\section*{Which notch catches the wall?}

\subsection*{Problem}

A domain wall in a model permalloy nanowire lies between two notches. Their inner edges are at $a=-L$ and $b=+L$, and the wall counts as caught when its centre first touches an edge. The data are:

\begin{itemize}
\item temperature $T=300$~K; wire width $w=100$~nm and thickness $t=5$~nm;
\item half-distance between the edges $L=200$~nm; starting position $x_0=-40$~nm;
\item field along the wire $H=20$~A/m, directed along the magnetisation of the domain on the side of $a$;
\item assumed saturation polarisation $J_s=\mu_0M_s=1.0$~T;
\item assumed barrier $E_b=80$~meV, the zero-field wall energy at $x=0$ minus that at the edges, with a parabolic profile.
\end{itemize}

The wall is rigid and overdamped, with position $X$ as its one coordinate. Find the probability $\pi_b(x_0)$ that it reaches $b$ before $a$

(a) in the field, if the stretch between the notches is flat ($E_b=0$);

(b) with the barrier, without and with the field;

(c) and find the field that makes the two outcomes equally likely in the presence of the barrier.

\subsection*{Solution, as comments in the margin}

\paragraph{What the equation of motion says.}
Let the wall energy $U(x)$ and the diffusion coefficient $D(x)>0$ be smooth on $[a,b]$. In the It\^o convention, with $W$ a standard Wiener process,
\begin{equation}
dX=\left(-\frac{D\,U'}{k_BT}+D'\right)dt+\sqrt{2D}\,dW .
\end{equation}
The term $D'$ is needed for equilibrium. With it the probability current is $-D(\rho U'/k_BT+\rho')$, which vanishes for $\rho\propto e^{-U/k_BT}$.

\paragraph{Why a differential equation yields a probability.}
It\^o's formula gives a smooth function $u(X)$ the mean rate of change $\mathcal{L}u$, where
\begin{equation}
\mathcal{L}u=\left(D'-\frac{D\,U'}{k_BT}\right)u'+D\,u''
=e^{U/k_BT}\frac{d}{dx}\left(D\,e^{-U/k_BT}\frac{du}{dx}\right).
\end{equation}
Choose $u$ with $\mathcal{L}u=0$, $u(a)=0$ and $u(b)=1$. Let $\tau$ be the time of first contact with an edge. The mean of $u(X)$, stopped at $\tau$, keeps its initial value $u(x)$. If $\tau$ is finite, the stopped value ends at 1 for capture at $b$ and at 0 for capture at $a$. Since $u$ is bounded, the limit may be taken inside the mean, and $u(x)=\pi_b(x)$.

\paragraph{Why the wall cannot wander for ever.}
Let $g$ solve $\mathcal{L}g=-1$ with $g(a)=g(b)=0$; two integrations produce it, and it is bounded, $|g|\le G$. It\^o's formula gives
\begin{equation}
\langle\min(t',\tau)\rangle=g(x)-\langle g(X_{\min(t',\tau)})\rangle\le 2G
\end{equation}
for every time $t'$. Hence $\tau$ has a finite mean and is finite with probability one.

\paragraph{Where the plus sign in the exponent comes from.}
The equation $\mathcal{L}u=0$ makes $D\,e^{-U/k_BT}u'$ a constant. Dividing by the weight turns its sign round, and the edge values fix both constants:
\begin{equation}
\pi_b(x)=\frac{\displaystyle\int_a^x \frac{e^{U(y)/k_BT}}{D(y)}\,dy}{\displaystyle\int_a^b \frac{e^{U(y)/k_BT}}{D(y)}\,dy}.
\label{eq:split}
\end{equation}
From here on $D$ is taken as constant. It cancels, so no wall mobility is needed.

\paragraph{How the field becomes a force.}
When the wall advances by $dx$, the volume $wt\,dx$ changes its magnetisation along the field from $-M_s$ to $+M_s$. The energy changes by $-2J_sHwt\,dx$, so the force towards $b$ is
\begin{equation}
F=2J_sHwt=0.125\ \mathrm{meV/nm}.
\end{equation}
The thermal energy is $k_BT=25.9$~meV.

\paragraph{(a) The flat stretch.}
Here $U=-Fx$, and \eqref{eq:split} integrates to
\begin{equation}
\pi_b(x)=\frac{1-e^{-F(x-a)/k_BT}}{1-e^{-F(b-a)/k_BT}} .
\label{eq:flat}
\end{equation}
The drift velocity is $v=DF/k_BT$, so $F/k_BT$ may be written as $v/D$. With $x_0-a=160$~nm and $b-a=400$~nm,
\begin{equation}
\pi_b(x_0)=0.629.
\end{equation}
For $F\to0$ the formula tends to $(x-a)/(b-a)$, which is 0.400 at $x_0$.

\paragraph{The same law on a lattice.}
Let a wall hop between sites $0,\dots,N$, to the right with probability $p$ and to the left with $q=1-p$, where $0<p<1$ and $p\ne q$. Conditioning on the first hop gives $\pi_n=p\,\pi_{n+1}+q\,\pi_{n-1}$, or
\begin{equation}
\pi_{n+1}-\pi_n=\frac{q}{p}\,(\pi_n-\pi_{n-1}).
\end{equation}
The increments form a geometric series. With $\pi_0=0$ and $\pi_N=1$,
\begin{equation}
\pi_n=\frac{1-(q/p)^n}{1-(q/p)^N}.
\end{equation}
For site spacing $h$ and $q/p=e^{-Fh/k_BT}$ this equals \eqref{eq:flat} at $x-a=nh$, $b-a=Nh$.

\paragraph{(b) Completing the square.}
With the energy measured from the zero-field barrier top,
\begin{equation}
U(x)=-E_b\frac{x^2}{L^2}-Fx=-E_b\frac{(x+\delta)^2}{L^2}+E_b\frac{\delta^2}{L^2},
\qquad \delta=\frac{FL^2}{2E_b}.
\end{equation}
The last constant cancels in \eqref{eq:split}. Define the thermal length $\ell=L\sqrt{k_BT/E_b}$. The integrand is then proportional to $e^{-(y+\delta)^2/\ell^2}$, and
\begin{equation}
\pi_b(x)=\frac{\operatorname{erf}\dfrac{x+\delta}{\ell}+\operatorname{erf}\dfrac{L-\delta}{\ell}}
{\operatorname{erf}\dfrac{L+\delta}{\ell}+\operatorname{erf}\dfrac{L-\delta}{\ell}} .
\label{eq:erf}
\end{equation}
The lengths are $\ell=114$~nm and, in the field, $\delta=31.2$~nm. Thus
\begin{equation}
\pi_b(x_0)=0.307\ \ (H=0),\qquad
\pi_b(x_0)=0.447\ \ (H=20\ \mathrm{A/m}).
\end{equation}

\paragraph{Why the barrier top is not the point of even odds.}
The field moves the top to $x=-\delta$, closer to $a$ than to $b$. There the first term in the numerator of \eqref{eq:erf} vanishes, which leaves
\begin{equation}
\pi_b(-\delta)=\frac{\operatorname{erf}[(L-\delta)/\ell]}{\operatorname{erf}[(L+\delta)/\ell]+\operatorname{erf}[(L-\delta)/\ell]}=0.492.
\end{equation}
For $0<\delta<L$ this is below $1/2$, because the error function increases. The force vanishes at the top, but the edges lie at unequal distances.

\paragraph{(c) One field gives even odds.}
Equation \eqref{eq:split} gives the odds against $b$ as
\begin{equation}
\frac{1-\pi_b(x_0)}{\pi_b(x_0)}=
\frac{\displaystyle\int_{x_0}^{L}e^{-y^2/\ell^2}e^{-F(y-x_0)/k_BT}\,dy}
{\displaystyle\int_{-L}^{x_0}e^{-y^2/\ell^2}e^{-F(y-x_0)/k_BT}\,dy}.
\end{equation}
As $F$ grows, the numerator falls and the denominator rises. Hence $\pi_b(x_0)$ increases strictly with the field, and at most one field gives $1/2$. Setting \eqref{eq:erf} to $1/2$ yields
\begin{equation}
2\operatorname{erf}\frac{x_0+\delta}{\ell}=\operatorname{erf}\frac{L+\delta}{\ell}-\operatorname{erf}\frac{L-\delta}{\ell}.
\end{equation}
The numerical root is $\delta_{1/2}=42.4$~nm. Since $F=2E_b\delta/L^2$ and $F=2J_sHwt$,
\begin{equation}
H_{1/2}=\frac{E_b\,\delta_{1/2}}{J_s\,wt\,L^2}=27.2\ \mathrm{A/m}.
\end{equation}
At this field the top lies to the left of $x_0$: even odds require a start on the $b$ side of the top. These values belong to the model with the assumed $J_s$ and $E_b$.

Compared with the flat stretch, the barrier makes capture at $b$ less likely at every field shown. The curves give $\pi_b(x_0)$ against $H$ for $E_b=0$ and $E_b=80$~meV, with $x_0=-40$~nm, $L=200$~nm, $T=300$~K, $w=100$~nm, $t=5$~nm and $J_s=1.0$~T held fixed. Both rise with the field, but the flat stretch passes even odds at a weaker field than the $H_{1/2}=27.2$~A/m needed with the barrier.

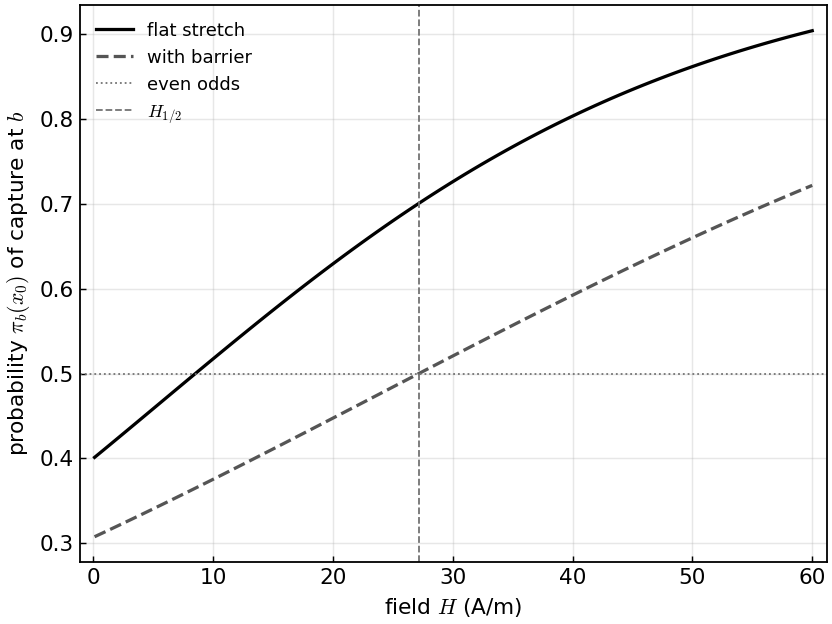

